Thermal limit on the drive swing of a graphene absorber

SETUP AND CONVENTIONS

A silicon nitride ring guides laser light of vacuum wavelength λ = 2000 nm and angular frequency ω = 2πc/λ. A graphene sheet lies in the field of the guided mode and forms one plate of a capacitor. The other plate is an ideal conductor, and its optical loss is taken to be independent of voltage. A gate voltage V moves the Fermi level of the sheet, and the Fermi level decides how strongly the sheet absorbs.

The question is how large a voltage swing carries the interband absorption of the sheet from nine tenths to one tenth of its full value when thermal occupation is the sole source of broadening. The answer, reached below by two routes, is

ΔV = 4 ln 3 · e ω kT / (π ħ v² C).

The symbols are these.

- e > 0 is the elementary charge, k the Boltzmann constant and T the temperature of the sheet.
- v is the velocity of the linear bands. With q the magnitude of the wavevector measured from the band crossing, the energies are +ħvq (upper cone) and −ħvq (lower cone).
- μ is the Fermi level at temperature T, measured from the band crossing. The sheet is electron-doped, so μ > 0.
- n is the net electron density per area, electrons minus holes.
- C is the capacitance per area of the dielectric between the plates.
- E = ħω/2 is half the photon energy. Two pure numbers shorten the algebra: η = μ/kT and a = E/kT.
- s is the interband loss of the sheet per unit circulating power, divided by the value it has when every resonant lower state is filled and every resonant upper state is empty. The levels 9/10 and 1/10 refer to s, and not to the power transmitted past the ring.

The mode profile and the laser frequency are held fixed while V changes, so the loss follows the electronic occupation alone.

The sign of V is chosen so that a larger V adds electrons to the sheet. The voltage between the plates has a constant offset V₀, a part across the dielectric and a part that raises the Fermi level:

V = V₀ + e n/C + μ/e.

The offset drops out of any swing. The last term is the quantum-capacitance correction. The symbol ΔV denotes the swing of the dielectric part e n/C, and the size of the correction is worked out at the end.

ROUTE 1: OCCUPATIONS AT THE TWO END POINTS

Step 1. Find the states that absorb.

The optical transition is taken as vertical: the electron keeps its wavevector. It goes from −ħvq to +ħvq, so energy conservation requires 2ħvq = ħω. The resonant states therefore have q = ω/(2v), and their energies are −E and +E.

Stop and predict: at which Fermi level will the absorption have fallen to half? Write down a value before you read on.

Step 2. Balance upward and downward transitions.

Let f(ε) = 1/(1 + exp[(ε − μ)/kT]) be the Fermi–Dirac occupation. By Fermi's golden rule, the light drives upward transitions at a rate proportional to f(−E)[1 − f(E)]: the lower state must be filled and the upper one empty. It drives downward transitions at a rate proportional to f(E)[1 − f(−E)], with the same squared matrix element. The products f(−E)f(E) cancel in the difference, which leaves

s = f(−E) − f(E).

All resonant states share the same two energies, so this factor is common to every direction of the wavevector. The matrix element does not depend on μ for independent electrons, so it cancels from s.

Step 3. Go to the blocking edge.

Near μ = E the lower state lies about 2E below the Fermi level. Its chance of being empty is

1 − f(−E) = 1/(1 + exp(η + a)) < exp(−η − a).

When this is small against one, f(−E) may be replaced by 1. Then

s = 1 − f(E) = 1/(1 + exp(η − a)).

Check your prediction: s = 1/2 requires η = a, which is μ = E = ħω/2. The upper state is then half filled.

Step 4. Invert for the Fermi level.

Solving the last expression for μ gives

μ(s) = E + kT ln[(1 − s)/s].

At s = 1/10 the logarithm is ln 9 = 2 ln 3. At s = 9/10 it is −2 ln 3. Hence

μ(1/10) = E + 2 ln 3 · kT,
μ(9/10) = E − 2 ln 3 · kT,
Δμ = μ(1/10) − μ(9/10) = 4 ln 3 · kT.

Stop and predict: the photon energy has dropped out of Δμ. Will it drop out of the voltage as well?

Step 5. Count the charge.

A disc of radius q in wavevector space has area πq². Each state takes up (2π)² per unit sheet area, and there are two spins and two valleys. The number of states per area up to q in one cone is therefore 4πq²/(2π)² = q²/π. With q = ε/(ħv), this is ε²/(πħ²v²), and its derivative is the density of states

D(ε) = 2|ε|/(πħ²v²).

The net density is the electrons in the upper cone minus the holes in the lower cone. A hole at energy −ε has probability 1 − f(−ε) = 1/(1 + exp[(ε + μ)/kT]). Substitute x = ε/kT and define

G(η) = ∫₀^∞ x dx/(1 + exp(x − η)).

Then

n = [2(kT)²/(πħ²v²)] · [G(η) − G(−η)].

Stop and predict: a filled disc at zero temperature would give η²/2 in the last bracket. Heat smears the edge of the disc. Will this smearing change the charge needed for the swing?

Step 6. Evaluate the thermal integral.

Compare G(η) with the sharp-edge value η²/2 = ∫₀^η x dx. Above the edge put x = η + t, and below it put x = η − t. States above the edge add charge, and empty states below it remove charge:

G(η) − η²/2 = ∫₀^∞ (η + t) dt/(1 + exp t) − ∫₀^η (η − t) dt/(1 + exp t).

Extend the second integral to infinity and correct for the extension:

G(η) − η²/2 = 2∫₀^∞ t dt/(1 + exp t) + ∫_η^∞ (η − t) dt/(1 + exp t).

The first integral on the right equals π²/12. In the second, t = η + u turns the term into −∫₀^∞ u du/(1 + exp(u + η)), which is −G(−η). Therefore

G(η) + G(−η) = η²/2 + π²/6,

and the bracket in the net density becomes

G(η) − G(−η) = η²/2 + π²/6 − 2G(−η).

Since 1/(1 + exp(x + η)) < exp(−x − η), the remainder obeys G(−η) < exp(−η). With this remainder dropped,

n = [μ² + π²(kT)²/3]/(πħ²v²).

Heat adds a constant to n, and a constant cancels between two Fermi levels at the same temperature. Smearing changes the charge at each end point, but it leaves the charge of the swing as it was, up to the dropped remainder.

Step 7. Form the difference.

Factor the difference of squares:

Δn = [μ(1/10)² − μ(9/10)²]/(πħ²v²)
   = [μ(1/10) − μ(9/10)] · [μ(1/10) + μ(9/10)]/(πħ²v²).

The first factor is 4 ln 3 · kT. The second is 2E = ħω, because the two levels lie symmetrically about E. So

Δn = 4 ln 3 · ω kT/(πħv²).

No linearisation of n(μ) was used. The dielectric carries the voltage ΔV = eΔn/C, and thus

ΔV = 4 ln 3 · e ω kT/(πħv²C).

The photon energy does enter the voltage. A higher photon energy places the blocking edge where the density of states is larger, so the same Δμ costs more charge.

ROUTE 2: FLUCTUATIONS ALONG THE WHOLE SWING

This route starts from statistical weights instead of the Fermi–Dirac function. It follows the slope of the absorption and integrates over s, so it does not need the total charge at either end.

Step 1. List the states of one resonant pair.

Take one lower state at −E and one upper state at +E with the same wavevector and spin. The pair has four configurations. In the grand canonical ensemble a configuration with N electrons and energy U has weight exp[(μN − U)/kT]:

- both states empty: 1
- lower state filled, upper empty: exp(η + a)
- upper state filled, lower empty: exp(η − a)
- both states filled: exp(2η)

Stop and predict: which of the four can absorb a photon, which can emit one under the drive of the light, and which do neither?

The second configuration absorbs. The third emits. The other two do neither, because the first has no electron to move and the fourth has no room for one. The driven rates per configuration are equal in both directions, so s is the probability of the second minus that of the third:

s = [exp(η + a) − exp(η − a)]/[1 + exp(η + a) + exp(η − a) + exp(2η)].

Divide numerator and denominator by 2 exp(η):

s = sinh a/(cosh η + cosh a).

Step 2. Keep the two heavy configurations.

Relative to the second configuration, the first has weight exp(−η − a), the third exp(−2a) and the fourth exp(η − a). Near η = a the first and third are small when exp(−2a) is small, while the fourth is comparable to the second. The pair reduces to a system with two configurations: the lower state stays filled, and the upper state is open or closed. Let M = 0 or 1 be the occupation of the upper state, with relative weight exp[M(η − a)]. Then s = 1 − ⟨M⟩, where the brackets denote the thermal mean.

At η = a the two weights are equal, so s = 1/2 there. This fixes the starting point of the integration below.

Step 3. Turn a fluctuation into a slope.

For weights of the form exp(Mμ/kT) times a factor free of μ, differentiation of the mean gives the variance:

d⟨M⟩/dμ = (⟨M²⟩ − ⟨M⟩²)/kT.

Since M is 0 or 1, M² = M, and the variance is ⟨M⟩(1 − ⟨M⟩) = s(1 − s). Hence

ds/dμ = −s(1 − s)/kT.

Stop and predict: where along the swing does the absorption respond most strongly to the Fermi level?

The product s(1 − s) is largest at s = 1/2, where the slope has magnitude 1/(4kT). The upper state fluctuates most there.

Separate the variables and integrate from the point s = 1/2, μ = E:

μ(s) = E − kT ln[s/(1 − s)].

Step 4. Apply the same rule to the charge.

The net density n differs from the density of all electrons by a constant, the density of the filled lower cone. Independent states have additive variances. The response of the charge is therefore the variance of each state divided by kT and summed over both cones:

dn/dμ = ∫ D(ε) K(ε − μ) dε over all ε,
K(y) = 1/[4kT cosh²(y/2kT)].

The kernel K is even and has unit area. The density of states holds |ε|, which equals ε plus a term 2|ε| present for ε < 0. The part linear in ε averages to μ, because the kernel is centred on μ. The extra term comes from the lower cone and integrates to 2kT ln(1 + exp(−η)). In full,

dn/dμ = [2/(πħ²v²)] · [μ + 2kT ln(1 + exp(−η))].

The logarithm is smaller than exp(−η). With it dropped,

dn/dμ = 2μ/(πħ²v²).

Step 5. Integrate the voltage over the absorption.

The dielectric voltage changes by (e/C) dn. Use s as the variable of the path:

dV/ds = (e/C) · (dn/dμ)/(ds/dμ) = −(e/C) · [2μ(s)/(πħ²v²)] · kT/[s(1 − s)].

The sign is negative because more voltage means less absorption. The swing runs from s = 9/10 down to s = 1/10. Reversing the limits removes the minus sign:

ΔV = [2e kT/(πħ²v²C)] · ∫ from 1/10 to 9/10 of μ(s) ds/[s(1 − s)].

Stop and predict: μ(s) has two parts, the constant E and the logarithm. What does each contribute to the integral?

Replace s by 1 − s. The interval maps onto itself, the weight 1/[s(1 − s)] is unchanged and the logarithm changes sign. Its contribution is zero. The constant part needs

∫ from 1/10 to 9/10 of ds/[s(1 − s)] = ln 9 − ln(1/9) = 2 ln 9 = 4 ln 3.

With E = ħω/2 the swing is

ΔV = [2e kT/(πħ²v²C)] · (ħω/2) · 4 ln 3 = 4 ln 3 · e ω kT/(πħv²C).

This is the result of Route 1. The symmetry that removes the logarithm here is the symmetry that made the sum of the two Fermi levels equal to ħω there.

WHAT EACH ROUTE ASSUMES

Both routes share these premises.

- The electrons are independent, the sheet is uniform, and its bands are linear over all energies that contribute.
- Transitions are vertical, and no lifetime broadening is added to the thermal one.
- The light does not disturb the thermal occupation, and T is the same throughout the swing.
- The sheet is electron-doped. Hole doping gives the same magnitude, because the two cones are mirror images.
- C is constant, and the last term of V, μ/e, is left out of ΔV.
- exp(−η) is small along the whole swing. The smallest η is a − 2 ln 3, so the condition reads 9 exp(−a) ≪ 1.

Route 1 takes the Fermi–Dirac function as given. It needs thermal equilibrium at the two end points, and it needs the total charge there. The path between them does not enter.

Route 2 takes the grand canonical weights as given and obtains the occupations from them. It needs equilibrium at every point of the path, since it integrates a slope. It does not need the total charge, so the thermal constant π²(kT)²/3 never appears.

NUMBERS FOR A MODEL RING CAPACITOR

Let the sheet be at 300 K, with an assumed band velocity of 1000 km/s. Let the dielectric have an assumed thickness d = 30 nm and an assumed relative permittivity εᵣ = 7. The plates are treated as parallel and without fringing fields, so C = ε₀εᵣ/d. All voltages below belong to this model.

The half photon energy is E = 310 meV, which is 12.0 times kT. The condition of the derivation is met: 9 exp(−a) = 5.6 × 10⁻⁵.

The Fermi-level change is Δμ = 114 meV. The charge that must be moved is Δn = 5.17 × 10¹² electrons per cm². The swing across the dielectric is

ΔV = 4.01 V.

Stop and predict: is the half-absorption point in the middle of this voltage interval?

The density of states grows with μ, so the step from s = 1/2 to s = 1/10 costs more charge than the step from s = 9/10 to s = 1/2. With δ = 2 ln 3 · kT, the two steps are proportional to 2Eδ + δ² and 2Eδ − δ². They amount to 2.19 V and 1.82 V. The terms δ² cancel in the sum.

The voltage e n/C across the dielectric is varied in the plot of s below, with T = 300 K, λ = 2000 nm and the model values of v, d and εᵣ held fixed. The outer vertical lines enclose the swing ΔV, and the line at half absorption lies closer to the 9/10 point than to the 1/10 point.

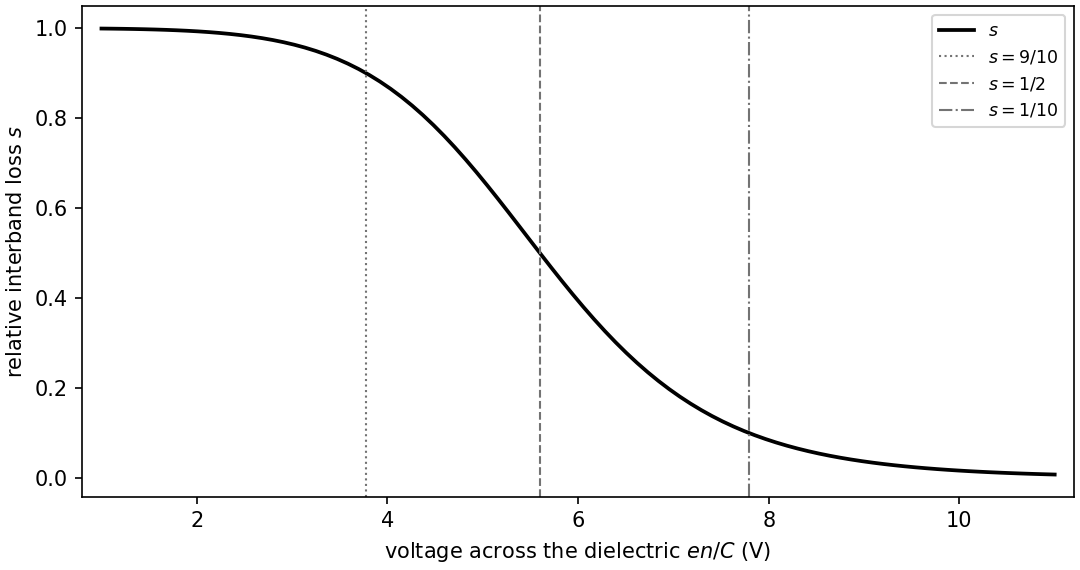

Now restore the quantum-capacitance correction. The swing between the plates gains Δμ/e, and the ratio of this gain to ΔV is

r = (Δμ/e)/ΔV = πħv²C/(e²ω).

Here r = 0.028, which is below 1/20. The full swing between the plates is ΔV(1 + r) = 4.13 V. Neglect of the correction thus means r ≪ 1, a condition on C at given ω and v.

As a last exercise, relax the levels to s = 4/5 and s = 1/5. Predict the new swing before you calculate it. The levels are again symmetric about 1/2, so the sum of the two Fermi levels is still ħω. The factor 2 ln 9 becomes 2 ln 4, and the swing across the dielectric shrinks to 2.53 V, which is 0.631 of its former value.